# Junction growth under ultrasonic shear: inferring the yield law of a ball bond

## Problem

A gold ball is pressed onto an aluminium pad with a constant normal force $N$. An ultrasonic transducer then adds a tangential force $Q\sin\omega t$, where $Q$ is the amplitude of the force carried by the contact. Ball and pad are treated together as one model contact, defined by four premises.

1. The forces are carried by the real contact area $A$. The mean pressure is $p=N/A$ and the mean shear stress is $\tau=(Q/A)\sin\omega t$. The contact follows the forces without inertia.
2. The stresses obey $p^2+\alpha\tau^2\le H^2$, and equality is the condition for plastic flow. The hardness $H$ and the dimensionless coupling coefficient $\alpha$ are positive constants, independent of strain, strain rate and vibration amplitude.
3. The area is zero before loading and does not shrink. It grows by the least amount that keeps the inequality of premise 2 satisfied.
4. The interface sticks until $|\tau|$ reaches a constant shear strength $\tau_s$, and then it slides.

Six fresh, identical contacts are loaded with $N$ = 300 mN, each at its own amplitude. None of them slides, and the real area of each is read afterwards. All readings and uncertainties are made up for the exercise and rounded as data are, so the parameters inferred from them belong to the model contact and are not material data for Au or Al.

| Run $i$ | $Q_i$ (mN) | $A_i$ (µm²) |
|---|---|---|
| 1 | 0 | 505 |
| 2 | 60 | 555 |
| 3 | 90 | 650 |
| 4 | 120 | 720 |
| 5 | 150 | 840 |
| 6 | 180 | 930 |

Each area has an independent Gaussian relative error of zero mean and standard deviation $\varepsilon$ = 2 %. The set forces have no scatter. In a seventh run at the same $N$, the amplitude is raised until sliding begins at $Q_s$ = 210 mN. This reading has an independent random relative error of standard deviation $\varepsilon_s$ = 3 %, and no area is read in that run.

The scales for normal force, tangential force and area also have calibration errors, which are common to all runs. Their relative standard uncertainties are $c_N$ = 1 %, $c_Q$ = 5 % and $c_A$ = 3 %. They are independent of one another and of the random errors. Every uncertainty is one standard deviation and is to be propagated to first order.

**(a)** Derive the area as a function of $N$ and $Q$, and find the amplitude at which sliding begins.

**(b)** Infer $H$ and $\alpha$, and check the fit against the stated scatter.

**(c)** Derive the random errors of $H$ and $\alpha$ and their correlation.

**(d)** Include the calibration errors.

**(e)** Infer $\tau_s$ and the growth factor of the area at the onset of sliding, with their errors.

**(f)** Find how far another choice of six amplitudes could reduce the error of $\alpha$.

**(g)** Decide whether these areas can distinguish junction growth from a hardness that falls with the vibration amplitude.

## Solution

### (a) The forward model

Inserting the stresses of premise 1 into premise 2 and solving for the area gives

$$A\ \ge\ \frac{1}{H}\sqrt{N^2+\alpha Q^2\sin^2\omega t}.$$

By premise 3, the area at any time equals the largest value that the right side has taken so far. Under the normal force alone this is $A_0=N/H$. The contact then has $p=H$ and is already at yield, so any added shear requires a lower pressure, which at fixed $N$ means a larger area.

The right side first reaches its maximum after a quarter period. With the force ratio $q=Q/N$, the area from then on is

$$\boxed{A=\frac{N}{H}\sqrt{1+\alpha q^2}}\tag{1}$$

In later cycles the stresses return to the yield condition at each force peak without violating it. The final area of this model therefore depends neither on $\omega$ nor on the number of cycles.

Let $\hat\tau=Q/A$ be the peak shear stress, and define $u$ as the share of the yield condition that it takes up:

$$u=\frac{\alpha\hat\tau^2}{H^2}=\frac{\alpha q^2}{1+\alpha q^2}.\tag{2}$$

Since $1-u=1/(1+\alpha q^2)$, the state at a force peak is

$$p=H\sqrt{1-u},\qquad \hat\tau=\frac{H}{\sqrt\alpha}\sqrt u,\qquad \frac{A}{A_0}=\frac{1}{\sqrt{1-u}}.\tag{3}$$

Differentiating $\ln A=\tfrac12\ln(N^2+\alpha Q^2)-\ln H$ gives the sensitivities used in the error analysis:

$$d\ln A=(1-u)\,d\ln N+u\,d\ln Q-d\ln H+\frac u2\,d\ln\alpha.\tag{4}$$

As $q$ increases, $u$ rises monotonically from 0 towards 1, and $\hat\tau$ rises towards $H/\sqrt\alpha$. Define the relative interface strength as $k=\tau_s\sqrt\alpha/H$. For $k\ge1$ the shear stress stays below $\tau_s$ at every finite amplitude. For $k<1$, Eq. (3) shows that sliding begins at $u_s=k^2$. The force ratio $\mu$ and the growth factor $G$ at that point are

$$\mu=\frac{Q_s}{N}=\frac{k}{\sqrt{\alpha(1-k^2)}},\qquad G=\frac{A_s}{A_0}=\frac{1}{\sqrt{1-k^2}},\tag{5}$$

where $A_s$ is the area at the onset of sliding. Under the four premises, Eq. (1) holds for $0\le Q\le Q_s$. All six amplitudes in the table lie in this range.

### (b) Inferring the parameters

Squaring Eq. (1) makes it linear in two unknowns. Choose a reference area $A_r$ = 1000 µm², which serves as a unit and cancels from the results, and put $x=q^2$ and $y=(A/A_r)^2$. Then

$$y=a+bx,\qquad a=\left(\frac{N}{HA_r}\right)^2,\qquad b=\alpha a.\tag{6}$$

A relative error $\varepsilon$ in $A_i$ gives an error $2\varepsilon y_i$ in $y_i$. Weighted least squares for the $n=6$ runs therefore minimises

$$\chi^2=\sum_{i=1}^n r_i^2,\qquad r_i=\frac{y_i-a-bx_i}{2\varepsilon y_i}.\tag{7}$$

Define the sums $S_m=\sum_i x_i^m/y_i^2$ and $T_m=\sum_i x_i^m/y_i$, with $x_i^0=1$ for every run. Setting the derivatives of $\chi^2$ with respect to $a$ and $b$ to zero gives

$$S_0a+S_1b=T_0,\qquad S_1a+S_2b=T_1,$$

with the solution

$$a=\frac{S_2T_0-S_1T_1}{S_0S_2-S_1^2},\qquad b=\frac{S_0T_1-S_1T_0}{S_0S_2-S_1^2}.\tag{8}$$

The data give $S_0$ = 38.584, $S_1$ = 2.5045, $S_2$ = 0.45628, $T_0$ = 14.037 and $T_1$ = 1.4221. Hence $a$ = 0.2509 and $b$ = 1.739. Inverting Eq. (6) yields

- $A_0=A_r\sqrt a$ = 501 µm²,
- $H=N/A_0$ = **599 MPa**,
- $\alpha=b/a$ = **6.93**.

The table lists the fitted areas $A_r\sqrt{a+bx_i}$, the normalised residuals and the shear shares from Eq. (2).

| Run | $x_i$ | $y_i$ | Fitted area (µm²) | $r_i$ | $u_i$ |
|---|---|---|---|---|---|
| 1 | 0 | 0.2550 | 501 | 0.41 | 0 |
| 2 | 0.04 | 0.3080 | 566 | -1.01 | 0.217 |
| 3 | 0.09 | 0.4225 | 638 | 0.89 | 0.384 |
| 4 | 0.16 | 0.5184 | 727 | -0.52 | 0.526 |
| 5 | 0.25 | 0.7056 | 828 | 0.70 | 0.634 |
| 6 | 0.36 | 0.8649 | 937 | -0.35 | 0.714 |

For a linear fit with independent Gaussian errors, the minimum of $\chi^2$ follows the chi-squared distribution with $n-2=4$ degrees of freedom, which has mean 4 and standard deviation $\sqrt8$. The residuals give $\chi^2$ = 2.87. This is within one standard deviation of the mean, so the data are consistent with Eq. (1) and the stated scatter.

### (c) Random errors

Let $e_i$ be the relative error of the reading $A_i$. Let $\eta=\delta H/H$ and $\gamma=\delta\alpha/\alpha$ be the resulting relative errors of the fitted parameters. The measured $y_i$ is off by the fraction $2e_i$. By Eq. (4), the fitted value $a+bx_i$ is off by the fraction $-2\eta+u_i\gamma$. To first order, Eq. (7) becomes

$$\chi^2=\frac{1}{\varepsilon^2}\sum_i\left(e_i+\eta-\frac{u_i}{2}\gamma\right)^2.$$

The error of $y_i$ in the denominator of $r_i$ enters at second order, because the numerator is itself of first order. For the same reason the $u_i$ may be evaluated with the fitted $\alpha$.

Introduce the means and the spread

$$\bar e=\frac1n\sum_ie_i,\qquad \bar u=\frac1n\sum_iu_i,\qquad s^2=\frac1n\sum_i(u_i-\bar u)^2.$$

Minimising with respect to $\eta$ gives $\eta=\bar u\gamma/2-\bar e$. With this inserted, the condition for $\gamma$ reads

$$\sum_iu_i\left[e_i-\bar e-\frac{\gamma}{2}(u_i-\bar u)\right]=0.$$

Since $\sum_iu_i(u_i-\bar u)=ns^2$ and $\sum_iu_i(e_i-\bar e)=\sum_i(u_i-\bar u)e_i$, the errors of the data carry through as

$$\gamma=\frac{2}{ns^2}\sum_i(u_i-\bar u)\,e_i,\qquad \eta=\frac{\bar u}{2}\gamma-\bar e.\tag{9}$$

Here $\bar u$ = 0.413 and $s$ = 0.246. An area read 1 % too high in run 6 thus raises $\alpha$ by 1.7 %, and the same error in run 1 lowers it by 2.3 %.

The $e_i$ are independent with variance $\varepsilon^2$, so $\bar e$ has variance $\varepsilon^2/n$. The covariance of $\bar e$ and $\gamma$ is proportional to $\sum_i(u_i-\bar u)$, which is zero. Their variances therefore add in $\eta$, and

$$\sigma_\gamma=\frac{2\varepsilon}{s\sqrt n},\qquad \sigma_\eta=\frac{\varepsilon}{\sqrt n}\sqrt{1+\frac{\bar u^2}{s^2}}.\tag{10}$$

The covariance of $\eta$ and $\gamma$ is $\bar u\sigma_\gamma^2/2$, which gives the correlation coefficient

$$\rho=\frac{\bar u}{\sqrt{\bar u^2+s^2}}.\tag{11}$$

The values are $\sigma_\eta$ = 1.6 %, $\sigma_\gamma$ = 6.6 % and $\rho$ = 0.86. The random errors are thus 9.6 MPa in $H$ and 0.46 in $\alpha$. The correlation is positive because a larger $H$ lowers all predicted areas, while a larger $\alpha$ restores those of the sheared contacts.

### (d) Calibration errors

Let the recorded values be $N'=\lambda_NN$, $Q'=\lambda_QQ$ and $A'=\lambda_AA$, with the same three factors in every run. Substitution in Eq. (1) gives

$$A'=\frac{\lambda_A}{H}\sqrt{\frac{N'^2}{\lambda_N^2}+\alpha\frac{Q'^2}{\lambda_Q^2}}=\frac{N'}{H'}\sqrt{1+\alpha'\left(\frac{Q'}{N'}\right)^2},$$

where

$$H'=\frac{\lambda_N}{\lambda_A}H,\qquad \alpha'=\left(\frac{\lambda_N}{\lambda_Q}\right)^2\alpha.\tag{12}$$

The miscalibrated data obey a law of the same form, and the fit returns $H'$ and $\alpha'$. In Eq. (7), the terms $y_i$, $a$ and $bx_i$ are each multiplied by $\lambda_A^2$, so every residual is unchanged. A calibration error therefore cannot be detected through $\chi^2$ or reduced by adding runs. For example, recording the root-mean-square force in place of the amplitude means $\lambda_Q=1/\sqrt2$, which doubles the inferred $\alpha$ and leaves the quality of the fit the same.

Write each factor as $\lambda=1+\nu$. To first order, Eq. (12) adds $\nu_N-\nu_A$ to $\eta$ and $2(\nu_N-\nu_Q)$ to $\gamma$. These terms are independent of the random errors, so the total uncertainties are

$$\left(\frac{\sigma_H}{H}\right)^2=\sigma_\eta^2+c_N^2+c_A^2,\qquad \left(\frac{\sigma_\alpha}{\alpha}\right)^2=\sigma_\gamma^2+4c_N^2+4c_Q^2.\tag{13}$$

Calibration contributes 3.2 % to $H$ and 10.2 % to $\alpha$, in each case more than the random error. The totals are 3.5 % and 12.2 %, and the results are

**$H$ = (599 ± 21) MPa and $\alpha$ = 6.93 ± 0.84.**

### (e) The interface strength

The seventh run gives $\mu=Q_s/N$ = 0.70. With the fitted $\alpha$, Eq. (2) gives $u_s$ = 0.773. Equation (1), evaluated at the end of its range, gives $A_s$ = 1050 µm². The required quantities follow from

$$\tau_s=\frac{Q_s}{A_s},\qquad k=\sqrt{u_s},\qquad G=\frac{1}{\sqrt{1-u_s}}.$$

Let $e_s$ be the random relative error of $Q_s$. Equations (4) and (9) give the error of the inferred area:

$$\frac{\delta A_s}{A_s}=u_se_s-\eta+\frac{u_s}{2}\gamma=u_se_s+\bar e+\frac{u_s-\bar u}{2}\gamma.$$

The three terms of the last form are uncorrelated. Subtracting this error from $e_s$ gives the random error of $\tau_s$. Under miscalibration the inferred $A_s$ is multiplied by $\lambda_A$ and $Q_s$ by $\lambda_Q$, so that altogether

$$\frac{\delta\tau_s}{\tau_s}=(1-u_s)e_s-\bar e-\frac{u_s-\bar u}{2}\gamma+\nu_Q-\nu_A.$$

The reading error $e_s$ is damped by the factor $1-u_s$, because an overestimate of the sliding force also raises the inferred area. The variance is

$$\left(\frac{\sigma_{\tau_s}}{\tau_s}\right)^2=(1-u_s)^2\varepsilon_s^2+\frac{\varepsilon^2}{n}\left[1+\frac{(u_s-\bar u)^2}{s^2}\right]+c_Q^2+c_A^2.\tag{14}$$

The first two terms amount to a random error of 1.6 %, and the total is 6.0 %. The second term, which comes from the fit, corresponds to 1.4 % by itself. Treating $\eta$ and $\gamma$ as uncorrelated would replace it by $\sigma_\eta^2+u_s^2\sigma_\gamma^2/4$ and give the larger value 3.0 %.

Both $k$ and $G$ are functions of the single product $\alpha\mu^2$, whose random relative error is $\gamma+2e_s$. By Eq. (12), $\alpha'\mu'^2=\alpha\mu^2$, so all three calibration factors cancel from them. Equation (2) gives $d\ln u=(1-u)\,d\ln(\alpha q^2)$, and Eq. (3) gives $d\ln(A/A_0)=\tfrac12u\,d\ln(\alpha q^2)$. Hence

$$\frac{\sigma_k}{k}=(1-u_s)\sqrt{\frac{\sigma_\gamma^2}{4}+\varepsilon_s^2},\qquad \frac{\sigma_G}{G}=u_s\sqrt{\frac{\sigma_\gamma^2}{4}+\varepsilon_s^2}.\tag{15}$$

| Quantity | Value | Random error | Total error |
|---|---|---|---|
| $\tau_s$ (MPa) | 200 | 3 | 12 |
| $k$ | 0.879 | 0.009 | 0.009 |
| $G$ | 2.10 | 0.07 | 0.07 |

By Eq. (3), the mean pressure at the onset of sliding has fallen from $H$ to $H/G$ = 286 MPa.

### (f) The choice of amplitudes

By Eq. (10), the amplitudes affect $\sigma_\gamma$ through the spread $s$ of the shear shares. For one unsheared run and one run at share $u$, we have $n=2$ and $s=u/2$, so

$$\sigma_\gamma=\frac{2\sqrt2\,\varepsilon}{u}.$$

With the shares from part (b), this is 26 % for runs 1 and 2, and 7.9 % for runs 1 and 6. For $\alpha q^2\ll1$, Eq. (2) reduces to $u\approx\alpha q^2$, and the first-order error grows as $1/q^2$ when the amplitude is lowered.

Sliding restricts the shares to $0\le u_i\le u_s$, so $u_i(u_s-u_i)\ge0$ for every run. Averaging this inequality and subtracting $\bar u^2$ gives

$$s^2\le\bar u\,(u_s-\bar u)\le\frac{u_s^2}{4}.$$

Equality requires half of the runs at $Q=0$ and half at the onset of sliding. Consequently

$$\sigma_\gamma\ge\frac{4\varepsilon}{u_s\sqrt n},\tag{16}$$

which is 4.2 % for six runs, against 6.6 % for the amplitudes used. A design with two amplitudes gives up the test of linearity in Eq. (6), since a straight line can be passed through any two group means.

With the calibration errors included through Eq. (13), the best design lowers the total error of $\alpha$ from 12.2 % to 11.0 %. Keeping the present amplitudes and halving $c_Q$ lowers it to 8.6 %. For these data, halving the uncertainty of the tangential force scale gains more than any rearrangement of the six amplitudes.

### (g) Junction growth or softening

Relax premise 2 as follows. The true coupling coefficient is $\alpha_0$, and during a run with force ratio $q$ the vibration sets the hardness to a constant value $H_v(q)$. Without vibration the hardness is $H$. The argument of part (a) then gives

$$A=\frac{N}{H_v(q)}\sqrt{1+\alpha_0q^2}.$$

This coincides with the fitted curve of Eq. (1) at every amplitude if

$$H_v(q)=H\sqrt{\frac{1+\alpha_0q^2}{1+\alpha q^2}}.\tag{17}$$

For each $\alpha_0$ between 0 and $\alpha$, Eq. (17) is a hardness that falls with amplitude and gives the same areas and the same $\chi^2$. The six readings therefore cannot distinguish the two mechanisms, and the value of $\alpha$ in part (d) rests on the premise of constant hardness.

If the areas follow the fitted curve and vibration does not harden the contact, so that $H_v\le H$, Eq. (17) implies $\alpha_0\le\alpha$. The fitted coefficient is then an upper bound on the true one. The values of $H$, $\tau_s$ and $G$ are the same for all these models, because they follow from the curve $A(Q)$ and the measured forces.

A steady tangential force of the same size, applied without vibration and without sliding, separates the mechanisms. It gives the area $A_{\mathrm{st}}=A_0\sqrt{1+\alpha_0q^2}$, so that

$$\frac{A_{\mathrm{st}}}{A}=\frac{H_v(q)}{H}.$$

For an assumed $\alpha_0$ = 4 and the force of run 4, this ratio is 0.882. The steady force would then produce 641 µm² at a shear stress of 187 MPa, which is below $\tau_s$, so the contact sticks. A contact of constant hardness would reach 727 µm² under both steady and ultrasonic loading.

Over what range of force can a steady load separate the two mechanisms? The figure shows the area against $Q$ at $N$ = 300 mN, with the six readings, the fitted curve that both mechanisms share under ultrasonic loading, and the steady-force area $A_{\mathrm{st}}$ for the assumed $\alpha_0$ = 4. The gap between the two curves widens with $Q$, but $A_{\mathrm{st}}$ applies only up to 135 mN, where it meets the sliding line $A=Q/\tau_s$, whereas the fitted curve reaches that line at $Q_s$ = 210 mN.

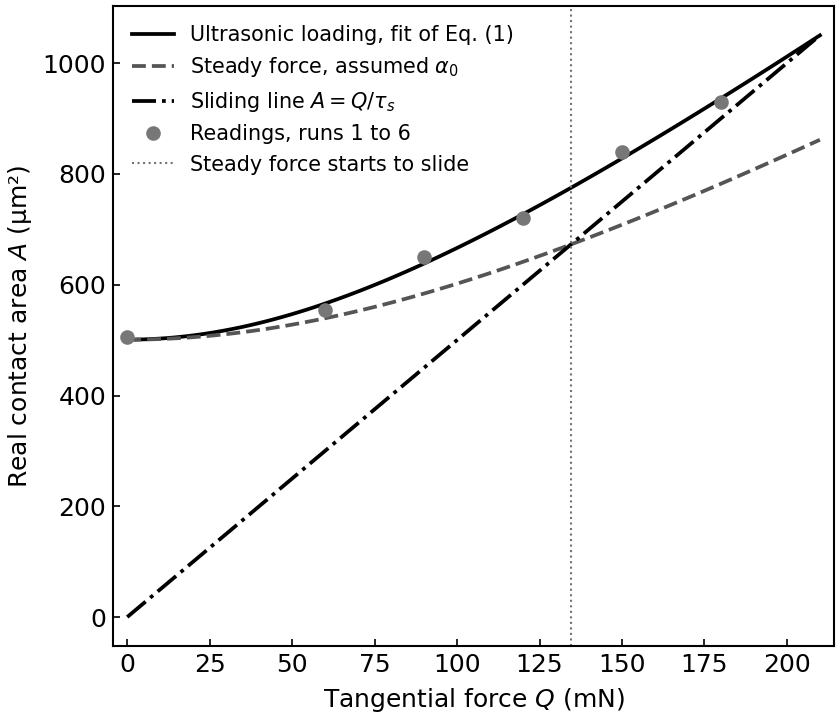

